A threading dislocation already present in a strained flat film can advance and leave misfit line at the interface. The Matthews-Blakeslee method finds the thickness $h_{MB}$ beyond which this pays, by equating the strain energy relieved with the line energy $W=K[\ln(h/b)+c]$. Here $h$ is the film thickness, $b=0.4$ nm the Burgers vector length and $K=0.64$ nJ/m an elastic prefactor. The core constant $c$ stands for the core energy, which continuum elasticity doesn't supply. The curves come from an isotropic model with round parameters, not from a particular material.

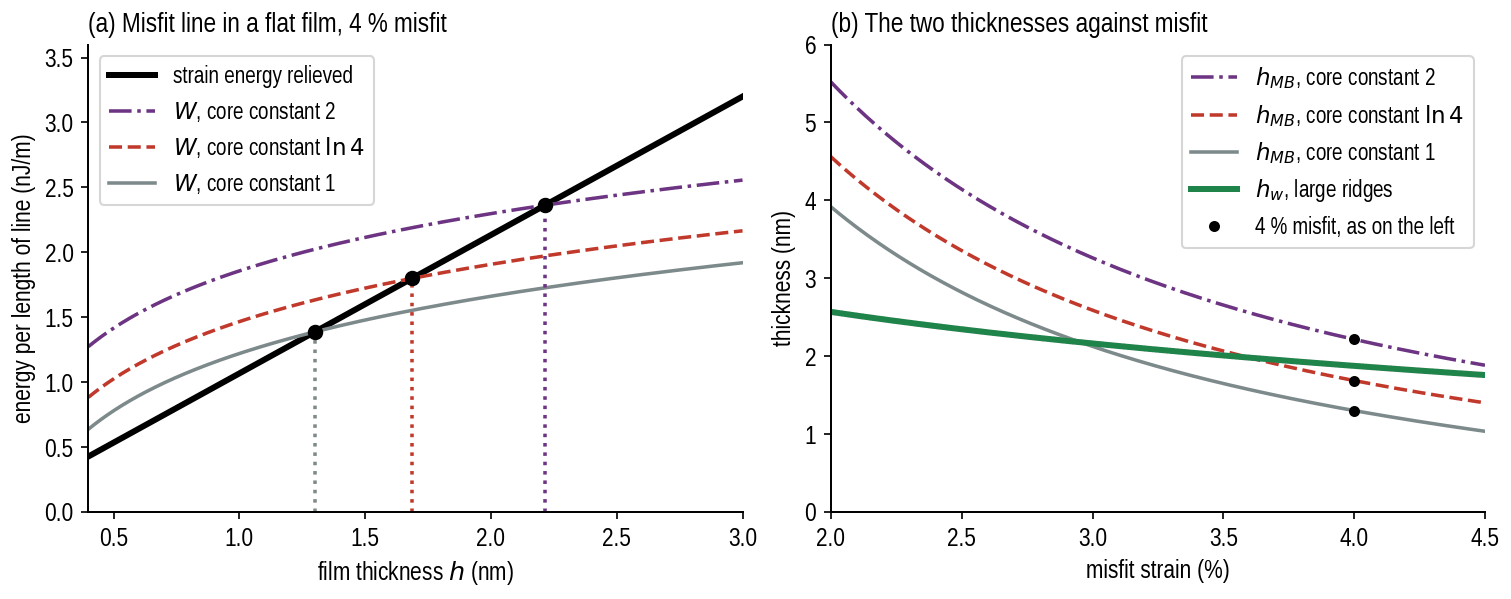

Read the grey and purple curves in panel (b) to the nearest 0.1 nm:

| Misfit | $h_{MB}$, $c=1$ (nm) | $h_{MB}$, $c=2$ (nm) | Difference (nm) | Ratio |
|---|---|---|---|---|
| 2 % | 3.9 | 5.5 | 1.6 | 1.4 |
| 3 % | 2.1 | 3.3 | 1.2 | 1.6 |
| 4 % | 1.3 | 2.2 | 0.9 | 1.7 |

The curves draw together, yet their ratio grows. Between 2 % and 4 % the growth exceeds the reading error. In relative terms, the result depends more on the core setting just where the curves look closest.

The bracket in $W$ explains this. For $c=1$ at 2 % misfit, $\ln(3.9/0.4)+1\approx3.3$, so the constant supplies about 30 % of the line energy. At 4 % the bracket is only $\ln(1.3/0.4)+1\approx2.2$, and the share is about 46 %. A thinner film leaves less elastic field outside the core, so the part put in by hand counts for more.

Panel (a) shows a second effect. Raising $c$ from 1 to 2 lifts $W$ by the same 0.64 nJ/m at every thickness. At the grey crossing that multiplies the line energy by about 1.5, but the critical thickness grows by 1.7. As the crossing moves right, $W$ itself keeps climbing, so the black line needs extra thickness to catch up.

The setting can also be solved for. The green curve, $h_w$, is the thickness above which large coherent ridges of slope 0.1 lower the energy; it contains no dislocation and hence no $c$. Take its height at 4 % misfit and carry that thickness to the horizontal axis of panel (a). There the black line stands about 0.4 nJ/m above the grey curve. Since one unit of $c$ is worth 0.64 nJ/m, the two thresholds coincide at

$$c\approx1+\frac{0.4}{0.64}\approx1.6 .$$

Below this value misfit line pays at the smaller thickness; above it, large ridges do. In panel (b), the black dots on the red and purple curves lie on opposite sides of the green curve, as they should for $\ln4\approx1.39$ and 2. This is an order of energetic thresholds, not of events during growth: ridges must still overcome a formation barrier.